# Why does the stress-fluctuation term in $C_{44}$ of silicon survive as $T\to0$?

Elastic constants follow from strain fluctuations at zero stress, or from stress fluctuations at fixed cell shape. I expected the second route to reduce to the Born term in a cold crystal, but for shear in the diamond structure it apparently does not. Why? And how do the two routes scale with bond stiffness, temperature, cell size and $\hbar$?

---

**Answer**

In the classical model of cold silicon used below, the shear stress $\sigma_{xy}$ has a part linear in the relative shift of the two sublattices. Its variance is therefore, to leading order, proportional to $T$, and it enters $C_{44}$ divided by $T$. The surviving quotient is the softening caused by that shift.

## The two formulae

Take a classical canonical ensemble of $N$ atoms of mass $M$ in a periodic cell of reference volume $V$, with free centre of mass and $n=N/V$. With Lagrangian strain $\eta$ and free energy $F$, the isothermal constants are $C_{ijkl}=V^{-1}\partial^2F/\partial\eta_{ij}\partial\eta_{kl}$.

**At zero stress** the strain, measured from the stress-free cell, has weight $e^{-F/k_BT}$. To leading order in $1/V$ this is Gaussian, so

$$\langle\delta\eta_{ij}\,\delta\eta_{kl}\rangle=\frac{k_BT}{V}S_{ijkl},\tag{1}$$

where $S$ is the inverse of $C$ on symmetric tensors. For the shear $\gamma=2\eta_{xy}$ on cubic axes, $\langle\gamma^2\rangle=k_BT/(VC_{44})$.

**At fixed shape**, refer coordinates $q$ and momenta $p$ to the unstrained cell:

$$H=\sum\frac{p\cdot(1+2\eta)^{-1}p}{2M}+U(\eta,q).$$

Define the stress $\sigma=V^{-1}\partial H/\partial\eta$, kinetic part included, and the Born term $C^B=V^{-1}\partial^2U/\partial\eta\,\partial\eta$. Differentiating $F=-k_BT\ln Z$ twice gives $F''=\langle H''\rangle-\langle(\delta H')^2\rangle/k_BT$. With $(1+2\eta)^{-1}=1-2\eta+4\eta^2-\dots$ and $\langle p_ip_j\rangle=Mk_BT\delta_{ij}$,

$$C_{ijkl}=\langle C^B_{ijkl}\rangle-\frac{V}{k_BT}\langle\delta\sigma_{ij}\,\delta\sigma_{kl}\rangle+2nk_BT(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}).\tag{2}$$

## Model and dimensionless groups

Take the Keating model on a fixed diamond bond network, with lattice constant $a$, $d^2=3a^2/16$ and stiffnesses $\alpha,\beta>0$:

$$U=\frac{2\alpha}{a^2}\sum_{\rm bonds}(r_i^2-d^2)^2+\frac{2\beta}{a^2}\sum_{\rm angles}\left(\mathbf r_i\cdot\mathbf r_j+\frac{d^2}{3}\right)^2.$$

An angle is a pair of bonds leaving one atom. The unstrained bonds from the first sublattice are $(a/4)(1,1,1)$ and its three images with two signs reversed.

Apply $\gamma$ without rotation and shift the second sublattice by $a\mathbf u/4$, with Cartesian components $u_1,u_2,u_3$ along $[110]$, $[1\bar10]$, $[001]$. Summing four bonds and twelve angles per primitive cell gives

$$\frac UV=\frac A2\left[\gamma^2+u^2+\gamma(u_1^2-u_2^2)\right]+B\gamma u_3+\frac K8u^4,\tag{3}$$

$$A=\frac{\alpha+\beta}{a},\qquad B=\frac{\alpha-\beta}{a},\qquad K=\frac{\alpha+3\beta}{a}.$$

The same sum for normal strains gives Born constants $C_{11}=K$ and $C_{12}=B$. These strains have no linear coupling to $\mathbf u$, because twofold rotations about the cube axes preserve them while reversing components of $\mathbf u$.

The seven quantities $\alpha,\beta,a,M,k_BT,\hbar,N$ involve three dimensions, leaving four groups:

$$\rho=\frac\beta\alpha,\qquad\theta=\frac{nk_BT}{C_0},\qquad N,\qquad x=\frac{\hbar\omega}{2k_BT}.$$

Here $C_0$ is the classical $T\to0$ limit of $C_{44}$, and $\omega$ is the frequency of the optical mode $\mathbf u$. Equations (1) and (2) belong to $x\to0$.

## The cold limit

By translation symmetry, the part of $\sigma$ linear in the displacements is a function of the uniform shift. Equation (3) gives $\delta\sigma_{xy}=Bu_3$, and equipartition gives $\langle u_3^2\rangle=k_BT/(VA)$. Temperature and volume cancel in (2):

$$C_0=A-\frac{B^2}{A}=A(1-\zeta^2),\qquad\zeta=\frac BA=\frac{1-\rho}{1+\rho}.$$

Minimising (3) gives $u_3=-\zeta\gamma$ to first order and the same $C_0$, so the fluctuation term is the internal-strain relaxation. Letting $\gamma$ and $u_3$ fluctuate together gives $\langle\gamma^2\rangle=k_BT/(VC_0)$, so (1) contains the relaxation too.

Fit the static model to the compiled silicon values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018):

| Model quantity | Value |
|---|---|
| Stiffness ratio $\rho$ | 0.285 |
| Internal-strain parameter $\zeta$ | 0.557 |
| Born term $A$ | 114.8 GPa |
| Fluctuation term $B^2/A$ | 35.6 GPa |
| Relaxed constant $C_0$ | 79.2 GPa |

The compiled $C_{44}$, unused in the fit, is 79.51 GPa (Oses 2018). With an assumed model lattice constant $a$ = 0.54 nm, at 300 K we have $\theta$ = 0.00266 and a kinetic term $2nk_BT$ = 0.421 GPa.

## Stiffness ratio

$$C_0=\frac{4\alpha\beta}{a(\alpha+\beta)}=\begin{cases}(4\beta/a)(1-\rho+\dots),&\rho\ll1,\\ (4\alpha/a)(1-1/\rho+\dots),&\rho\gg1.\end{cases}$$

The softer spring sets the modulus. The fluctuation term vanishes at $\rho=1$ and equals $C_0$ at $\zeta^2=1/2$, that is, at $\rho=3\pm2\sqrt2$.

These crossovers also decide which route is less noisy. A variance estimated from $m$ independent zero-mean Gaussian samples has relative standard error $\sqrt{2/m}$. In the cold limit this error multiplies $C_0$ in (1) and $B^2/A$ in (2). The ratio of stress-route to strain-route error is therefore $\zeta^2/(1-\zeta^2)$, or 0.450 for the silicon model, favouring the stress route at equal $m$.

## Temperature

Hold the reference cell at its static size. Gaussian integration about the relaxed minimum adds $k_BT\ln(\hbar\omega_s/k_BT)$ to $F$ for each of the $3N-3$ modes. The centre of mass explores a volume $V\sqrt{1-\gamma^2}$. Hence

$$C_{44}=C_0+\frac{k_BT}{V}\left(1+\sum_s\frac{\partial^2\ln\omega_s}{\partial\gamma^2}\right)+O(T^2),$$

a relative correction linear in $\theta$.

Both regimes can be followed for $N=2$, where (3) is the entire potential energy. Put $t=k_BT/V=\theta C_0/2$. Differentiating $Z\propto\sqrt{1-\gamma^2}\int d^3u\,e^{-U/k_BT}$ and averaging over directions gives

$$C_{44}=t+A-\frac1t\left(\frac{B^2\langle u^2\rangle}{3}+\frac{A^2\langle u^4\rangle}{15}\right).$$

The virial identity $A\langle u^2\rangle+K\langle u^4\rangle/2=3t$ eliminates $\langle u^4\rangle$. For small $t$, expanding the weight in $K$ gives $\langle u^2\rangle\simeq(3t/A)\left[1-\frac{5}{2}\frac{Kt}{A^2}\right]$. For large $t$ the quartic term dominates, and $\langle u^2\rangle\simeq\kappa\sqrt{8t/K}$ with $\kappa=\Gamma(5/4)/\Gamma(3/4)$. Thus

$$C_{44}=C_0+\frac{5K\zeta^2}{2A}\,t+O(t^2)\qquad(\theta\ll1),$$

$$C_{44}=t+A-\frac{2A^2}{5K}-\kappa\sqrt{\frac{8}{Kt}}\left(\frac{B^2}{3}-\frac{2A^3}{15K}\right)+O(1/t)\qquad(t\gg A^2/K).$$

The leading asymptotes of $\langle u^2\rangle$ cross at $t=\frac{8}{9}\frac{(\kappa A)^2}{K}$, which for the model is $\theta$ = 0.98, or 1.1 × 10⁵ K. At 300 K the two-atom cell stiffens by 0.118 GPa. This is less than the kinetic term, because the rest of (2) has a part linear in $T$ as well.

On cooling, $C_{44}$ levels off at $C_0$, which lies $B^2/A$ = 35.6 GPa below the Born term $A$. The plot shows the full classical result for the two-atom cell against $\theta$, with $A$, $B$ and $K$ fixed at their silicon values, together with the two expansions. The small-$t$ form follows the plateau and the first rise, while the large-$t$ form takes over at high temperature and misses the plateau.

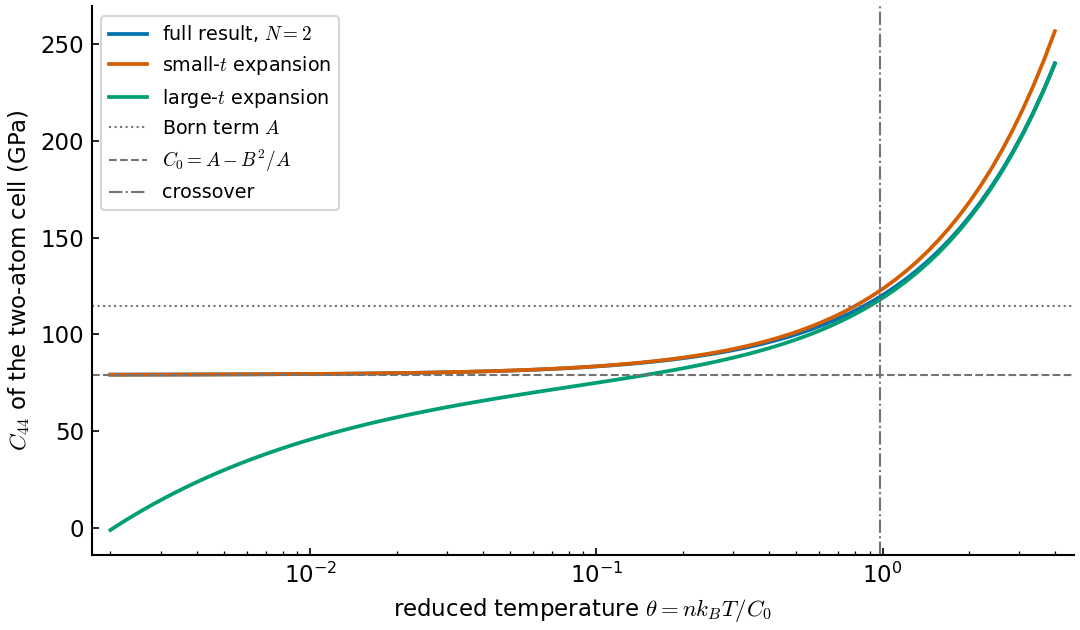

## Cell size

Both variances fall as $1/N$. To leading order as $\theta\to0$ at fixed $\rho\ne1$,

$$\gamma_{\rm rms}=\sqrt{\theta/N},\qquad\sigma_{xy,\rm rms}=|\zeta|\sqrt{AC_0\,\theta/N}.$$

For 1000 atoms at 300 K the model gives 0.00163 and 86.6 MPa.

For the leading correction, let $\gamma$ fluctuate with a flat measure while the other strains are clamped. Inserting $u_3=-\zeta\gamma$ in (3) gives the quartic term $K\zeta^4\gamma^4/8$ of $F/V$, to leading order in $\theta$. Expanding the weight to first order in this term,

$$\langle\gamma^2\rangle=\frac{k_BT}{VC_{44}}\left(1-\frac{N_*}{N}+\dots\right),\qquad N_*=\frac{3K\zeta^4}{2C_0}\,\theta.$$

At 300 K the crossover $N_*$ is 8.0 × 10⁻⁴. This lies below the smallest cell, $N=2$, so this shear has no small-$N$ regime at that temperature.

## Quantum parameter

Treat $u_3$ as a harmonic quantum oscillator. The coupling $B\gamma u_3$ displaces it without changing its level spacing, so the softening remains $B^2/A$ at every $x$. Its equal-time variance, summed over the levels, is

$$\langle u_3^2\rangle=\frac{k_BT}{VA}\,x\coth x,\qquad x\coth x=\begin{cases}1+x^2/3+\dots,&x\ll1,\\ x\,(1+2e^{-2x}+\dots),&x\gg1.\end{cases}$$

Inserting this variance in (2) overcounts the relaxation by $x\coth x$. The leading asymptotes cross at $x=1$.

Fix $\omega$, and with it the model's mass, by the compiled transverse optical wavenumber of silicon, 517 cm⁻¹ (Ioffe Institute). The crossover is then at 372 K. At 300 K the factor is 1.47, and $A-(B^2/A)\,x\coth x$ would give 62.6 GPa in place of 79.2 GPa. In this model, with $u_3$ harmonic, the one-phonon stress variance must therefore be divided by $x\coth x$ for (2) to give the relaxation $B^2/A$.